# Appendix A. Lateral offset of a deep channelled implant in an off-cut wafer

In an off-cut wafer the crystal axis that guides channelled ions is inclined to the surface normal. This appendix derives where such ions stop, how far the edges of the doped column under a mask window are displaced at a given depth, and how much the transverse motion of the ions can alter that displacement.

## A.1 Geometry and premises

The wafer fills the half-space $z>0$, so that $z$ is the depth measured along the inward surface normal. The crystal has the zinc-blende structure. Its $[001]$ axis, taken to point into the wafer, makes the off-cut angle $\delta$ with the normal, where $0\le\delta<\pi/2$. The $x$ axis lies in the surface along the projection of $[001]$, and $y$ completes a right-handed system. The unit vector $\mathbf a$ along the crystal axis and two unit vectors perpendicular to it are

$$
\begin{aligned}
\mathbf a&=(\sin\delta,\;0,\;\cos\delta),\\
\mathbf e_1&=(\cos\delta,\;0,\;-\sin\delta),\\
\mathbf e_2&=(0,\;1,\;0).
\end{aligned}
\tag{A1}
$$

The position of an ion is described by the distance $s$ it has advanced along $\mathbf a$ since entry and by its two-dimensional position $\boldsymbol\rho$ in the transverse plane spanned by $\mathbf e_1$ and $\mathbf e_2$. The origin of $\boldsymbol\rho$ lies on an atomic string. The model consists of five premises.

1. **Beam.** Ions of mass $M$ and kinetic energy $E_0$ arrive as a uniform, parallel beam directed along $\mathbf a$. They obey classical, non-relativistic mechanics, cross the surface without a change of velocity and leave the crystal unaltered.

2. **Continuum potential.** Inside the crystal an ion moves in the lattice potential averaged along $\mathbf a$. This potential $U(\boldsymbol\rho)$ is periodic in the transverse plane and independent of $s$. Its minimum is taken as the zero of energy, so $U\ge0$.

3. **Stopping.** Energy is lost through a friction force equal to $-M\gamma$ times the velocity. The coefficient $\gamma>0$ is constant along each trajectory. It may depend on the entry point $\boldsymbol\rho_0$, with the periodicity and point symmetry of $U$, which gives a distribution of ranges. There is no random force, and hence no dechannelling.

4. **Channelled group.** The ions treated are those that enter where $U(\boldsymbol\rho_0)\le U_c$, for a fixed threshold $U_c$. Their number per unit area perpendicular to the beam is $\Phi$, and all averages and concentrations refer to them. An ion counts as stopped when its axial kinetic energy has fallen to a cut-off $E_f<E_0$, and it does not move afterwards. The cut-off satisfies $E_f>U_c\tan^2\delta$.

5. **Mask.** A mask of height $H$ with vertical walls has an infinitely long, straight window of width $W$. Any ion that touches the mask is removed. Concentrations are averaged over the lattice cell, and the entry position within a cell is treated as independent of the position within the window.

## A.2 Motion along and across the axis

Since $U$ does not depend on $s$ and the friction is linear in the velocity, Newton's equation separates into

$$
\ddot s=-\gamma\dot s,\qquad
M\ddot{\boldsymbol\rho}=-\nabla U-M\gamma\dot{\boldsymbol\rho}.
\tag{A2}
$$

By premise 1 the initial conditions at entry, $t=0$, are $s=0$, $\dot s=v_0=\sqrt{2E_0/M}$, $\boldsymbol\rho=\boldsymbol\rho_0$ and $\dot{\boldsymbol\rho}=0$.

### Axial path

The first equation gives $\dot s=v_0e^{-\gamma t}$, so the axial kinetic energy is $E_0e^{-2\gamma t}$. It reaches $E_f$ at the time

$$
t_f=\frac{1}{2\gamma}\ln\frac{E_0}{E_f}.
\tag{A3}
$$

The path $R$, defined as the distance advanced along the axis up to that time, is

$$
R=\int_0^{t_f}v_0e^{-\gamma t}\,dt=\frac{v_0}{\gamma}\left(1-\sqrt{E_f/E_0}\right).
\tag{A4}
$$

### A bound on the transverse displacement

Define the transverse energy $E_\perp=\tfrac12M|\dot{\boldsymbol\rho}|^2+U(\boldsymbol\rho)$. Differentiating it and inserting the second equation of (A2) gives

$$
\frac{dE_\perp}{dt}=\dot{\boldsymbol\rho}\cdot\left(M\ddot{\boldsymbol\rho}+\nabla U\right)=-M\gamma\,|\dot{\boldsymbol\rho}|^2\le0 .
\tag{A5}
$$

The transverse energy starts at $U(\boldsymbol\rho_0)\le U_c$, does not increase, and cannot become negative. The transverse speed therefore stays at or below $\sqrt{2U_c/M}$, while the axial speed is at least $\sqrt{2E_f/M}$. By (A1),

$$
\dot z\ge\sqrt{2/M}\left(\sqrt{E_f}\cos\delta-\sqrt{U_c}\sin\delta\right),
$$

which is positive by premise 4. The ion thus remains inside the crystal, and (A2) holds over the whole flight.

The total loss of transverse energy cannot exceed $U_c$, so integration of (A5) yields

$$
\int_0^{t_f}|\dot{\boldsymbol\rho}|^2\,dt\le\frac{U_c}{M\gamma}.
\tag{A6}
$$

Let $\mathbf u=\boldsymbol\rho(t_f)-\boldsymbol\rho_0=u_1\mathbf e_1+u_2\mathbf e_2$ be the net transverse displacement. It is the time integral of $\dot{\boldsymbol\rho}$, and the Cauchy–Schwarz inequality, followed by (A6) and (A3), gives

$$
|\mathbf u|^2\le t_f\int_0^{t_f}|\dot{\boldsymbol\rho}|^2\,dt\le\frac{U_c}{2M\gamma^2}\ln\frac{E_0}{E_f}.
$$

According to (A4), $R^2=2E_0\,(1-\sqrt{E_f/E_0})^2/(M\gamma^2)$. In the ratio $|\mathbf u|^2/R^2$ both the mass and the friction coefficient cancel, leaving

$$
|\mathbf u|\le\beta R,\qquad
\beta=\frac{\sqrt{(U_c/E_0)\ln(E_0/E_f)}}{2\left(1-\sqrt{E_f/E_0}\right)} .
\tag{A7}
$$

Every ion of the group stops inside a cone of half-angle $\arctan\beta$ about the crystal axis, with its apex at the entry point. The argument does not require the ion to stay in one channel, so it covers trajectories that pass between neighbouring channels as well.

### The mean transverse displacement

In the zinc-blende structure each atomic string along $[001]$ is a fourfold rotoinversion axis. This operation turns the transverse plane by a quarter turn and reverses the axial coordinate. An average along the axis is unaffected by the reversal, so $U(J\boldsymbol\rho)=U(\boldsymbol\rho)$, where $J$ denotes the quarter turn.

If $\boldsymbol\rho(t)$ solves (A2) for the entry point $\boldsymbol\rho_0$, then $J\boldsymbol\rho(t)$ solves it for the entry point $J\boldsymbol\rho_0$, because the initial transverse velocity is zero and $\gamma$ has the same value at both points. The two ions have the same $R$ and the same initial transverse energy. A uniform beam populates both entry points equally. The ions therefore fall into sets of four, of equal weight and equal path, with the displacements

$$
(u_1,u_2),\quad(-u_2,u_1),\quad(-u_1,-u_2),\quad(u_2,-u_1).
$$

Averaging within each set, and then over all sets with a given $R$, gives

$$
\langle u_1\rangle_R=\langle u_2\rangle_R=\langle u_1u_2\rangle_R=0,\qquad
\langle u_1^2\rangle_R=\langle u_2^2\rangle_R\le\tfrac12\beta^2R^2 ,
\tag{A8}
$$

where the inequality follows from (A7). The transverse motion spreads the ions about the axis without a net drift.

## A.3 The stopping point in wafer coordinates

An ion that enters at $(x_0,y_0,0)$ is displaced by $R\,\mathbf a+\mathbf u$ before it stops. With (A1) its final coordinates are

$$
\begin{aligned}
x-x_0&=R\sin\delta+u_1\cos\delta,\\
y-y_0&=u_2,\\
z&=R\cos\delta-u_1\sin\delta .
\end{aligned}
\tag{A9}
$$

Averaging at fixed path with (A8) gives

$$
\langle z\rangle_R=R\cos\delta,\qquad
\langle x-x_0\rangle_R=R\sin\delta,\qquad
\langle y-y_0\rangle_R=0 .
\tag{A10}
$$

Ions with path $R$ thus stop, on average, at the depth $R\cos\delta$ and are displaced sideways by $R\sin\delta$ in the direction of the projected crystal axis.

To express the displacement in terms of depth, solve the last line of (A9) for the path, $R=(z+u_1\sin\delta)/\cos\delta$, and insert it in the first line. Since $\sin^2\delta/\cos\delta+\cos\delta=1/\cos\delta$,

$$
x-x_0=z\tan\delta+\frac{u_1}{\cos\delta}.
\tag{A11}
$$

This relation holds for each ion. The path has dropped out, and the first term contains nothing but the depth and the off-cut angle.

A displacement parallel to the long window leaves the concentration unchanged, so the component needed is the one perpendicular to the mask edges. Let the in-plane normal to the edges make the angle $\varphi$ with the $x$ axis, its sense being chosen so that $\cos\varphi\ge0$. The coordinate along this normal is $\xi=x\cos\varphi+y\sin\varphi$, and its value at the entry point is $\xi_0$. Combining (A11) with the second line of (A9) gives

$$
\xi=\xi_0+\tau z+\varepsilon,\qquad
\tau=\tan\delta\cos\varphi,\qquad
\varepsilon=\frac{\cos\varphi}{\cos\delta}\,u_1+u_2\sin\varphi .
\tag{A12}
$$

The remainder $\varepsilon$ can be bounded at fixed depth. The Cauchy–Schwarz inequality and (A7) give

$$
|\varepsilon|\le|\mathbf u|\sqrt{\frac{\cos^2\varphi}{\cos^2\delta}+\sin^2\varphi}\le\frac{\beta R}{\cos\delta},
$$

and (A9) with (A7) gives $z\ge R(\cos\delta-\beta\sin\delta)$. Provided that $\beta\tan\delta<1$, the last bracket is positive and $R$ can be eliminated:

$$
|\varepsilon|\le b(z),\qquad
b(z)=\frac{\beta z}{\cos\delta\,(\cos\delta-\beta\sin\delta)} .
\tag{A13}
$$

## A.4 The doped column under a mask window

Let the window occupy $0<\xi<W$. The beam is parallel to $\mathbf a$, so an ion that reaches the surface at $\xi_0$ had the coordinate $\xi_0-\tau\eta$ when it was at a height $\eta$ above the surface. It clears the mask if this coordinate lies inside the window for all $0\le\eta\le H$. As $\tau\ge0$, the irradiated strip of the surface is

$$
\tau H<\xi_0<W ,
\tag{A14}
$$

where $\tau H<W$ is required for any ions to pass. The wall at $\xi=0$ casts a shadow of width $\tau H$, and the wall at $\xi=W$ casts none on the window.

A surface element of unit area presents the area $\cos\delta$ to the beam, so the strip receives $\Phi\cos\delta$ ions per unit area. Let $g(z)$ be the probability density of the stopping depth. Without a mask the concentration would be

$$
N(z)=\Phi\cos\delta\;g(z).
$$

Let $p(\varepsilon|z)$ be the normalised distribution of $\varepsilon$ among the ions that stop at depth $z$. By premise 5 it is the same for all points of the strip. Adding the contributions of these points with the help of (A12) gives the concentration

$$
C(\xi,z)=N(z)\int_{\tau H}^{W}p(\xi-\xi_0-\tau z\,|\,z)\,d\xi_0
=N(z)\int_{\xi-\xi_2}^{\xi-\xi_1}p(\varepsilon|z)\,d\varepsilon ,
\tag{A15}
$$

in which the change of variable from $\xi_0$ to $\varepsilon$ has introduced

$$
\xi_1(z)=\tau(H+z),\qquad \xi_2(z)=W+\tau z .
\tag{A16}
$$

By (A13), $p$ vanishes outside the interval from $-b$ to $b$. For $\xi<\xi_1-b$ or $\xi>\xi_2+b$ the range of integration misses this interval, and $C=0$. For $\xi_1+b<\xi<\xi_2-b$, a region that exists if $2b<W-\tau H$, the range contains the whole interval, and $C=N(z)$. The concentration therefore passes from zero to its unmasked value within a distance $b(z)$ on either side of the lines $\xi_1(z)$ and $\xi_2(z)$. These lines are the nominal edges of the column, and they become sharp edges as $\beta\to0$.

Measured from its own position at the surface, each nominal edge is displaced at depth $z$ by

$$
\boxed{\;\Delta(z)=z\tan\delta\,\cos\varphi\;}
\tag{A17}
$$

For a mask edge perpendicular to the projected crystal axis, $\varphi=0$, the offset is $z\tan\delta$. For an edge parallel to the projected axis it vanishes.

Both edges move in the same direction and by the same amount, so the column is sheared, and its nominal width $\xi_2-\xi_1=W-\tau H$ is independent of depth. Its centre is displaced from the centre of the window by

$$
\frac{\xi_1+\xi_2}{2}-\frac W2=\tau\left(z+\frac H2\right).
\tag{A18}
$$

The term proportional to $H$ is the shadow of the mask and is the same at every depth. The term proportional to $z$ arises inside the crystal and persists for a mask of vanishing height.

## A.5 Edge profile for a Gaussian distribution of stopping points

Equation (A8) makes the mean transverse displacement vanish at fixed path. Its mean at fixed depth need not vanish, because $z$ itself depends on $u_1$. Evaluating the difference requires a definite distribution of stopping points.

For this purpose assume that $R$, $u_1$ and $u_2$ are independent Gaussian variables, each extending over the whole real line. The path has mean $R_0$ and standard deviation $\sigma_R$. The two transverse components have zero mean and a common standard deviation $\sigma_\perp$. This assumption keeps the symmetry expressed by (A8) and replaces the bound (A7) by a prescribed variance. Equations (A9)–(A12) and (A14)–(A16) do not use the bound and remain valid.

Change variables from $(R,u_1)$ to $(z,u_1)$. At fixed $u_1$ one has $dR=dz/\cos\delta$, and with $\zeta=z-R_0\cos\delta$ the deviation of the path from its mean is $R-R_0=(\zeta+u_1\sin\delta)/\cos\delta$. The joint density is

$$
P(z,u_1)=\frac{e^{-Q/2}}{2\pi\sigma_R\sigma_\perp\cos\delta},\qquad
Q=\frac{(\zeta+u_1\sin\delta)^2}{\sigma_R^2\cos^2\delta}+\frac{u_1^2}{\sigma_\perp^2}.
$$

Completing the square in $u_1$ gives

$$
Q=\frac{\zeta^2}{\sigma_z^2}+\frac{(u_1-\bar u_1)^2}{\sigma_1^2},
$$

with

$$
\sigma_z^2=\sigma_R^2\cos^2\delta+\sigma_\perp^2\sin^2\delta,\qquad
\bar u_1=-\frac{\sigma_\perp^2\,\zeta\sin\delta}{\sigma_z^2},\qquad
\sigma_1=\frac{\sigma_R\sigma_\perp\cos\delta}{\sigma_z}.
\tag{A19}
$$

Because $\sigma_z\sigma_1=\sigma_R\sigma_\perp\cos\delta$, the density factorises into two normalised Gaussians. The first is the depth distribution $g(z)$, with mean $R_0\cos\delta$ and standard deviation $\sigma_z$. The second is the distribution of $u_1$ at fixed depth, with mean $\bar u_1$ and standard deviation $\sigma_1$.

By (A12), $\varepsilon$ at fixed depth is a linear combination of the independent Gaussian variables $u_1$ and $u_2$. It is therefore Gaussian, with mean and variance

$$
\bar\varepsilon=-\tau\,\frac{\sigma_\perp^2}{\sigma_z^2}\,(z-R_0\cos\delta),\qquad
w^2=\sigma_\perp^2\left(\frac{\sigma_R^2}{\sigma_z^2}\cos^2\varphi+\sin^2\varphi\right).
\tag{A20}
$$

The integral (A15) becomes

$$
C(\xi,z)=\frac{N(z)}{2}\left[\operatorname{erf}\frac{\xi-\xi_1-\bar\varepsilon}{\sqrt2\,w}-\operatorname{erf}\frac{\xi-\xi_2-\bar\varepsilon}{\sqrt2\,w}\right].
\tag{A21}
$$

Each term describes one edge, broadened with standard deviation $w$ and centred at $\xi_1+\bar\varepsilon$ or $\xi_2+\bar\varepsilon$. Relative to the corresponding boundary of the irradiated strip, each edge centre is displaced by

$$
\Delta_G(z)=\Delta(z)+\bar\varepsilon=\tan\delta\cos\varphi\left[z-\frac{\sigma_\perp^2}{\sigma_z^2}\,(z-R_0\cos\delta)\right].
\tag{A22}
$$

This agrees with (A17) at the mean depth $R_0\cos\delta$ for any transverse spread, and at every depth in the limit $\sigma_\perp\to0$. The slope of the edge is $\tau(1-\sigma_\perp^2/\sigma_z^2)$. For a spherical cloud of stopping points, $\sigma_\perp=\sigma_R$, the slope is zero and the column is displaced as a whole by $R_0\sin\delta\cos\varphi$. The shear described by (A17) thus belongs to a cloud that is elongated along the crystal axis.

## A.6 Numerical illustration: Si along ⟨001⟩ in off-cut GaAs

Silicon ions are implanted along $[001]$ into zinc-blende GaAs with an off-cut of 2°. The mask edges are perpendicular to the projected axis, so that $\varphi=0$, and the depth of interest is $z$ = 1000 nm. The slope of the nominal edges is $\tau$ = 0.0349. An ion with no transverse displacement reaches this depth after a path $z/\cos\delta$ = 1000.6 nm, and its offset according to (A17) is $\Delta$ = 34.9 nm. These values follow from the geometry alone.

The transverse spread and the shadow require further parameters, and the results obtained with them are those of the model. Assume $E_0$ = 500 keV, a threshold $U_c$ = 100 eV and a cut-off $E_f$ = 2 keV, with friction coefficients distributed so that ions stop throughout the depths considered. Assume also a mask of height $H$ = 1500 nm with a window of width $W$ = 800 nm. Equation (A7) gives $\beta$ = 0.0177. The conditions $E_f>U_c\tan^2\delta$, $\beta\tan\delta<1$ and $2b<W-\tau H$ are all met, and (A13), (A16) and (A17) give the following values.

| Depth $z$ (nm) | Offset $\Delta$ (nm) | Bound $b$ (nm) | Edge $\xi_1$ (nm) | Edge $\xi_2$ (nm) |
|---|---|---|---|---|
| 250 | 8.7 | 4.4 | 61.1 | 808.7 |
| 500 | 17.5 | 8.9 | 69.8 | 817.5 |
| 1000 | 34.9 | 17.8 | 87.3 | 834.9 |

The bound is about half the offset, so every ion of the channelled group is displaced towards positive $\xi$. The shadow is 52.4 nm wide and reduces the nominal width of the column to 748 nm. At the depth of interest the centre of the column lies 61.1 nm from the centre of the window, by (A18).

The lateral displacement $\xi-\xi_0$ of an ion that stops at $z$ = 1000 nm lies between the limits $\Delta\pm b$, which are plotted with the offset $\Delta$ against the off-cut angle for $\varphi=0$ and $\beta$ = 0.0177. The offset grows almost linearly with $\delta$, while $b$ hardly changes. The lower limit becomes positive near $\delta=\arctan\beta$ = 1.0°, so at larger angles, including the 2° of this example, the transverse motion cannot reverse the direction of the displacement.

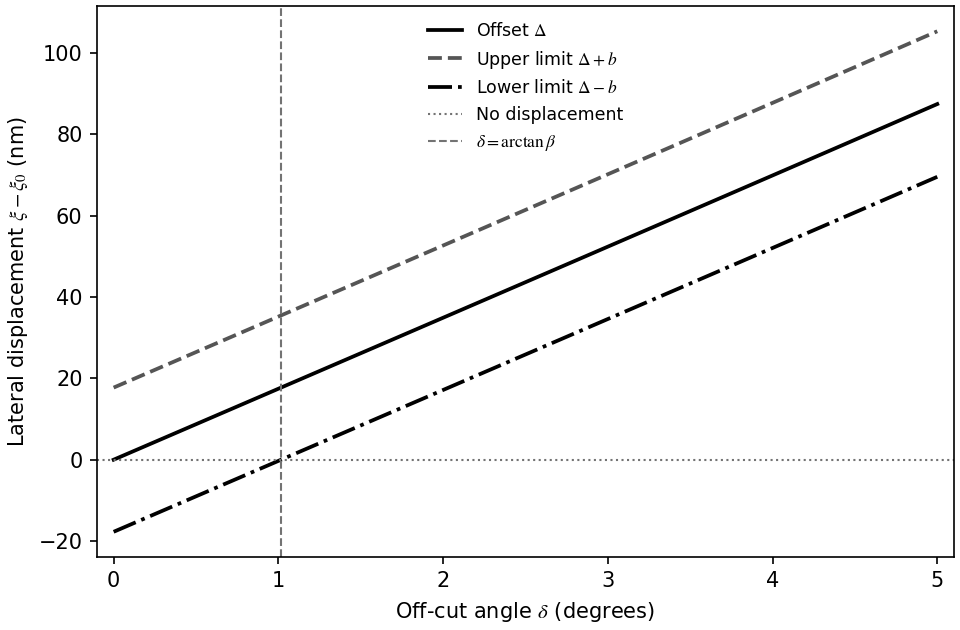

For the Gaussian description assume $R_0$ = 800 nm, $\sigma_R$ = 200 nm and $\sigma_\perp$ = 5 nm, which respects the variance limit in (A8) at $R=R_0$. Equation (A20) then gives an edge broadening $w$ = 5.00 nm and reduces the offset by $|\bar\varepsilon|$ = 0.0044 nm. At a depth of 1000 nm each edge of the doped column is therefore centred 34.9 nm to the side of the corresponding boundary of the irradiated strip, in the direction of the projected $[001]$ axis.